# Heat-affected zone above a steadily melting wire end

When the end of a bonding wire is melted to form a ball, the melt front climbs the wire and heat runs ahead of it into the solid. The part of the solid that is at or above a chosen temperature $T_r$, here a recrystallisation threshold, is the heat-affected zone. For a front that moves at constant speed $v$, its steady length is

$$
\Lambda=\frac{\alpha}{v}\,\ln\frac{T_m-T_0}{T_r-T_0}.
$$

Here $\alpha$ is the thermal diffusivity of the solid, $T_m$ its melting temperature and $T_0$ the temperature of the wire far from the front, with $T_0<T_r<T_m$. Two derivations follow. The first balances energy in a frame that travels with the front. The second stays in the frame of the wire, starts from a cold wire and builds the temperature field from spreading heat pulses.

## Model and conventions

The wire is straight, has a constant cross-section and extends without end on the solid side. The following premises hold throughout.

- Temperature varies along the wire axis and is uniform over each cross-section.
- The side surface exchanges no heat, and no heat is generated inside the solid.
- The solid is at rest and has constant density $\rho$.
- The front is a plane at temperature $T_m$ that advances into the solid at the prescribed constant speed $v>0$.
- Far ahead of the front the solid is at $T_0$.

The coordinate $x$ is fixed in the wire and increases into the solid. The front is at $x=vt$, and

$$
z=x-vt
$$

is the distance ahead of it. The solid occupies $z>0$. The reduced temperature and its threshold value are

$$
\theta=\frac{T-T_0}{T_m-T_0},\qquad \theta_r=\frac{T_r-T_0}{T_m-T_0},
$$

so that $\theta=1$ at the front, $\theta=0$ far away and $0<\theta_r<1$.

The latent heat of melting does not enter the field in the solid. It is absorbed at the front, and its effect on the motion is contained in the prescribed speed $v$.

## Derivation 1: energy balance in the frame of the front

### Step 1: the balance

Assume that the temperature profile is steady when seen from the front, so that $T$ depends on $z$ alone. In this frame the solid streams towards the front at speed $v$. Let $h(T)$ be the enthalpy per unit mass and $k(T)$ the thermal conductivity.

Take a control volume from a section at $z$ to a section at $Z>z$. Both sections travel with the front. Per unit area and time,

- solid entering at $Z$ brings in the enthalpy $\rho v\,h(T(Z))$,
- solid leaving at $z$ carries out $\rho v\,h(T(z))$,
- conduction brings in $-k\,dT/dz$ at $z$ and carries out $-k\,dT/dz$ at $Z$.

The energy inside the volume does not change, because the profile is steady. Now let $Z\to\infty$. There $T\to T_0$, and the conducted flux is taken to vanish. What remains is

$$
-k(T)\frac{dT}{dz}=\rho v\,[h(T)-h(T_0)].
$$

The heat conducted forward through any section is thus the heat that warms the oncoming solid from $T_0$ to the temperature of that section.

### Step 2: the length

For $T>T_0$ the right side is positive, so $T$ falls with increasing $z$. The zone with $T\ge T_r$ therefore starts at the front and ends at one position $z=\Lambda$. Separating the variables and integrating from the front to that position gives

$$
\Lambda=\frac{1}{\rho v}\int_{T_r}^{T_m}\frac{k(T)\,dT}{h(T)-h(T_0)}.
$$

Up to this point $k$ and the specific heat may depend on temperature.

### Step 3: constant properties

Let $k$ and the specific heat $c_p$ be constant. Then $h(T)-h(T_0)=c_p(T-T_0)$ and $\alpha=k/(\rho c_p)$, and the integral becomes

$$
\Lambda=\frac{\alpha}{v}\int_{T_r}^{T_m}\frac{dT}{T-T_0}
=\frac{\alpha}{v}\ln\frac{T_m-T_0}{T_r-T_0}.
$$

This is the stated result. The same balance, integrated from the front to an arbitrary $z$, gives the profile

$$
T(z)=T_0+(T_m-T_0)\,e^{-vz/\alpha}.
$$

The length $\alpha/v$ is the distance over which the temperature rise falls by a factor $e$.

## Derivation 2: spreading heat pulses in the frame of the wire

### Step 1: a start from the cold wire

This route does not assume a steady profile. At $t=0$ the solid occupies $x>0$ and is at $T_0$ throughout. For $t>0$ the front is at $x=vt$ and has temperature $T_m$. With constant $\alpha$ the problem is

$$
\frac{\partial\theta}{\partial t}=\alpha\frac{\partial^2\theta}{\partial x^2}\quad(x>vt),
$$

$$
\theta(x,0)=0\quad(x>0),\qquad \theta(vt,t)=1,\qquad \theta\to0\ \text{ as }x\to\infty .
$$

In an endless solid, a unit pulse released at the origin at $t=0$ spreads as

$$
G(x,t)=\frac{1}{\sqrt{4\pi\alpha t}}\exp\!\left(-\frac{x^2}{4\alpha t}\right).
$$

It satisfies the heat equation for $t>0$, and its integral over all $x$ is 1.

### Step 2: fictitious heat behind the starting plane

Replace everything behind the front by fictitious solid with the same $\alpha$. At $t=0$ give this solid a reduced temperature $f(y)$ at the position $x=-y$, with $y>0$. The region $x>0$ starts at zero. Superposition gives

$$
\theta(x,t)=\int_0^\infty f(y)\,G(x+y,t)\,dy .
$$

This field satisfies the heat equation. It remains to choose $f$ so that the moving plane $x=vt$ stays at $\theta=1$. On that plane the pulse function is

$$
G(vt+y,t)=\frac{1}{\sqrt{4\pi\alpha t}}
\exp\!\left(-\frac{y^2}{4\alpha t}-\frac{vy}{2\alpha}-\frac{v^2t}{4\alpha}\right).
$$

The middle term of the exponent is odd in $y$. The choice

$$
f(y)=1+e^{vy/\alpha}
$$

turns the factor $e^{-vy/2\alpha}$ into the even sum $e^{-vy/2\alpha}+e^{vy/2\alpha}$. The integral of these two mirror terms over $y>0$ equals the integral of one of them over all $y$:

$$
\theta(vt,t)=\int_{-\infty}^{\infty}\frac{1}{\sqrt{4\pi\alpha t}}
\exp\!\left(-\frac{(y-vt)^2}{4\alpha t}\right)dy=1 .
$$

The front condition is met at every $t>0$. The growth of $f$ with $y$ does no harm, because the Gaussian factor in $G$ makes the integral converge.

### Step 3: the field in closed form

Use the complementary error function

$$
\operatorname{erfc}(p)=\frac{2}{\sqrt\pi}\int_p^\infty e^{-u^2}du .
$$

The constant part of $f$ contributes

$$
\int_0^\infty G(x+y,t)\,dy=\frac12\operatorname{erfc}\frac{x}{2\sqrt{\alpha t}} .
$$

For the exponential part, complete the square:

$$
\frac{vy}{\alpha}-\frac{(x+y)^2}{4\alpha t}
=-\frac{(y+x-2vt)^2}{4\alpha t}-\frac{v(x-vt)}{\alpha}.
$$

Insert $x=z+vt$, integrate over $y$ and add both parts. The result is

$$
\theta=\frac12\operatorname{erfc}\frac{z+vt}{2\sqrt{\alpha t}}
+\frac12\,e^{-vz/\alpha}\operatorname{erfc}\frac{z-vt}{2\sqrt{\alpha t}} .
$$

For fixed $x>0$ both arguments tend to $+\infty$ as $t\to0$, so the solid starts at $\theta=0$. For fixed $t$ the field vanishes as $z\to\infty$.

### Step 4: no other field fits

Let $w$ be the difference between two solutions of the problem in Step 1. Consider bounded solutions that decay far away quickly enough for the integral

$$
E(t)=\frac12\int_{vt}^\infty w^2\,dx
$$

to exist and to tend to zero as $t\to0$, and for $w\,\partial w/\partial x$ to vanish at infinity. Since $w=0$ at the front, the moving lower limit contributes nothing. Integration by parts gives

$$
\frac{dE}{dt}=\alpha\int_{vt}^\infty w\frac{\partial^2w}{\partial x^2}\,dx
=-\alpha\int_{vt}^\infty\left(\frac{\partial w}{\partial x}\right)^2dx\le0 .
$$

As $E$ starts from zero, cannot grow and cannot be negative, it stays zero. Hence $w=0$, and the field built with the fictitious solid is the field in the real solid.

### Step 5: the long-time limit

Hold $z$ fixed and let $t\to\infty$. The first argument tends to $+\infty$ and the second to $-\infty$. Since $\operatorname{erfc}(+\infty)=0$ and $\operatorname{erfc}(-\infty)=2$,

$$
\theta\to e^{-vz/\alpha}.
$$

Setting this limit equal to $\theta_r$ gives $z=(\alpha/v)\ln(1/\theta_r)$, which is the stated $\Lambda$.

### Step 6: the zone length approaches its limit from below

At finite time the field also falls steadily with distance: for $x>0$ and $y>0$ the slope $\partial G(x+y,t)/\partial x$ is negative, and $f$ is positive. There is thus one zone length $\Lambda(t)$ at each $t>0$.

To compare it with $\Lambda$, put

$$
\zeta=\frac{vz}{\alpha},\qquad \tau=\frac{v^2t}{\alpha},\qquad
p=\frac{\tau+\zeta}{2\sqrt\tau},\qquad q=\frac{\tau-\zeta}{2\sqrt\tau}.
$$

Then $p^2-q^2=\zeta$. With $\operatorname{erfc}(-q)=2-\operatorname{erfc}(q)$, the gap between the steady profile and the actual one is

$$
e^{-\zeta}-\theta=\frac12e^{-p^2}\left[e^{q^2}\operatorname{erfc}(q)-e^{p^2}\operatorname{erfc}(p)\right].
$$

The function in the bracket can be written as

$$
e^{p^2}\operatorname{erfc}(p)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-u^2-2pu}\,du ,
$$

which decreases as $p$ increases. For $z>0$ we have $q<p$, so the gap is positive. It follows that $\Lambda(t)<\Lambda$. At any fixed $z<\Lambda$, on the other hand, $\theta$ tends to a value above $\theta_r$, so $\Lambda(t)$ eventually exceeds that $z$. Together these statements give $\Lambda(t)\to\Lambda$.

## Worked example: a model bonding wire

Consider a model metal bonding wire with an assumed diffusivity of 100 mm²/s, an assumed melting temperature of 1300 K and an assumed recrystallisation threshold of 573 K. The far end is at 300 K and the front moves at 1 m/s. The results belong to this model wire.

The reduced threshold is $\theta_r=$ 0.273, and the decay length is $\alpha/v=$ 100 µm. The logarithm is 1.30, so the steady heat-affected zone has the length

$$
\Lambda=\frac{\alpha}{v}\ln\frac{1}{\theta_r},
$$

which is 130 µm.

The front travels this distance in the time $\Lambda/v$. A fixed slice of wire therefore spends 0.130 ms between reaching $T_r$ and melting. Its heating rate follows from the steady profile:

$$
\left(\frac{\partial T}{\partial t}\right)_x=-v\frac{dT}{dz}=\frac{v^2}{\alpha}(T-T_0).
$$

As the slice passes $T_r$, the rate is 2.73 × 10⁶ K/s.

The transient field of Derivation 2 shows how the zone grows after a cold start. Each length below is the root of $\theta=\theta_r$ at the stated time.

| $v^2t/\alpha$ | Time (ms) | Zone length (µm) | Share of steady length (%) |
|---|---|---|---|
| 1 | 0.100 | 97.4 | 75.0 |
| 4 | 0.400 | 124 | 95.7 |
| 16 | 1.60 | 130 | 100 |

The natural time unit of the start-up is $\alpha/v^2$. In this time the front advances by one decay length $\alpha/v$.

How does the heat-affected zone build up ahead of the front after a cold start? The temperature in the model wire is plotted against the distance $z$ at three times and in the steady limit, with $\alpha=$ 100 mm²/s, $v=$ 1 m/s, $T_m=$ 1300 K and $T_0=$ 300 K held fixed. The profiles rise towards the steady one from below, and the point where they cross $T_r$ moves outwards to $\Lambda$.

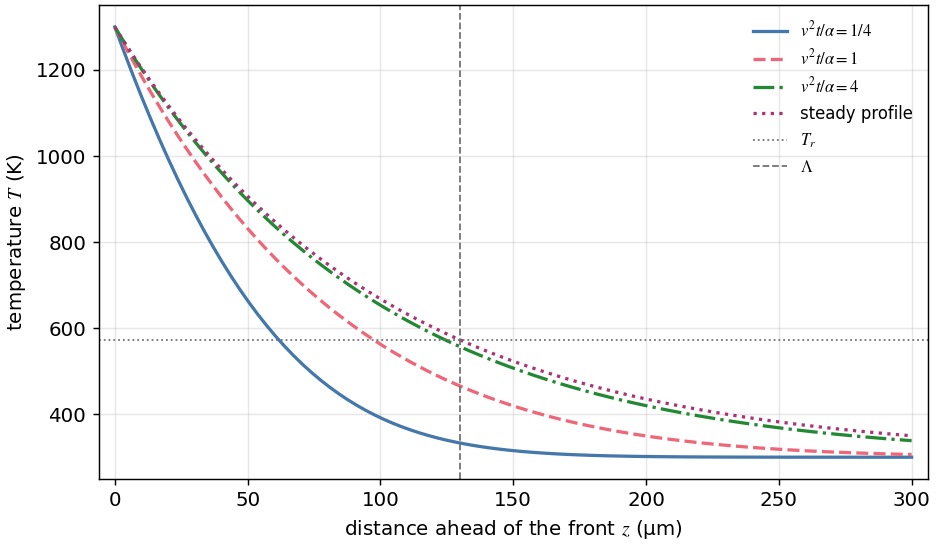

## What each route assumes

Both routes use the premises listed under "Model and conventions". They differ in what they add.

| Question | Derivation 1 | Derivation 2 |
|---|---|---|
| Is a steady profile assumed? | Yes | No, it emerges as $t\to\infty$ |
| What starting state is needed? | None is specified | Solid at $T_0$, front at $T_m$ and moving at $v$ from $t=0$ |
| When must $k$ and $c_p$ be constant? | In the last step | From the start, because pulses are superposed |
| What is required far ahead? | $T\to T_0$ and vanishing conducted flux | Decay fast enough for the uniqueness argument |
| What else does it yield? | A length integral for variable properties | The zone length during start-up |

Derivation 1 answers what the length is once the profile travels unchanged with the front. Derivation 2 shows that a cold wire reaches this profile under the stated front motion. Both describe the solid while the front is advancing; the temperature field after the front stops is a different initial-value problem.

## Exercises with solutions

**1. Front speed for a target length.** The zone in the model wire is to be 100 µm long. Which steady front speed is needed?

Solve the result for the speed:

$$
v=\frac{\alpha}{\Lambda}\ln\frac{T_m-T_0}{T_r-T_0}.
$$

The required speed is 1.30 m/s. At fixed temperatures and diffusivity, the product $v\Lambda$ is constant, so doubling the speed halves the zone.

**2. A preheated wire.** The far temperature is raised to 400 K, with the original front speed and the other parameters unchanged. How long is the zone?

Inserting the new far temperature gives 165 µm. The direction of the change follows from the derivative

$$
\frac{\partial\Lambda}{\partial T_0}
=\frac{\alpha}{v}\,\frac{T_m-T_r}{(T_r-T_0)(T_m-T_0)}>0 .
$$

Preheating lengthens the zone at fixed front speed. The derivative grows as $T_0$ approaches $T_r$, because the first factor in the denominator then tends to zero.

**3. Conductivity that rises towards the cold end.** Let $c_p$ be constant and let the diffusivity vary as

$$
\alpha(\theta)=\alpha_m\,[1+b(1-\theta)],
$$

where $\alpha_m$ is its value at the melting temperature. Take $\alpha_m$ equal to the diffusivity of the worked example and an assumed $b=$ 0.3. Find the zone length.

The general integral of Derivation 1 becomes

$$
\Lambda=\frac{\alpha_m}{v}\int_{\theta_r}^1\frac{1+b(1-\theta)}{\theta}\,d\theta
=\frac{\alpha_m}{v}\left[(1+b)\ln\frac1{\theta_r}-b(1-\theta_r)\right].
$$

The length is 147 µm. For $b>0$ the diffusivity inside the zone lies between $\alpha_m$ and $\alpha_m[1+b(1-\theta_r)]$. The length therefore lies between the two values that the constant-property formula gives for these limits.

**4. Heat held in the zone.** With constant properties, which fraction of the heat stored ahead of the front, counted from $T_0$, lies in the heat-affected zone?

The stored heat per unit length is proportional to $\theta$. With the steady profile,

$$
\frac{\int_0^\Lambda e^{-vz/\alpha}\,dz}{\int_0^\infty e^{-vz/\alpha}\,dz}
=1-e^{-v\Lambda/\alpha}=1-\theta_r .
$$

For the model wire the fraction is 0.727. The front speed and the diffusivity cancel, so the fraction is set by the three temperatures.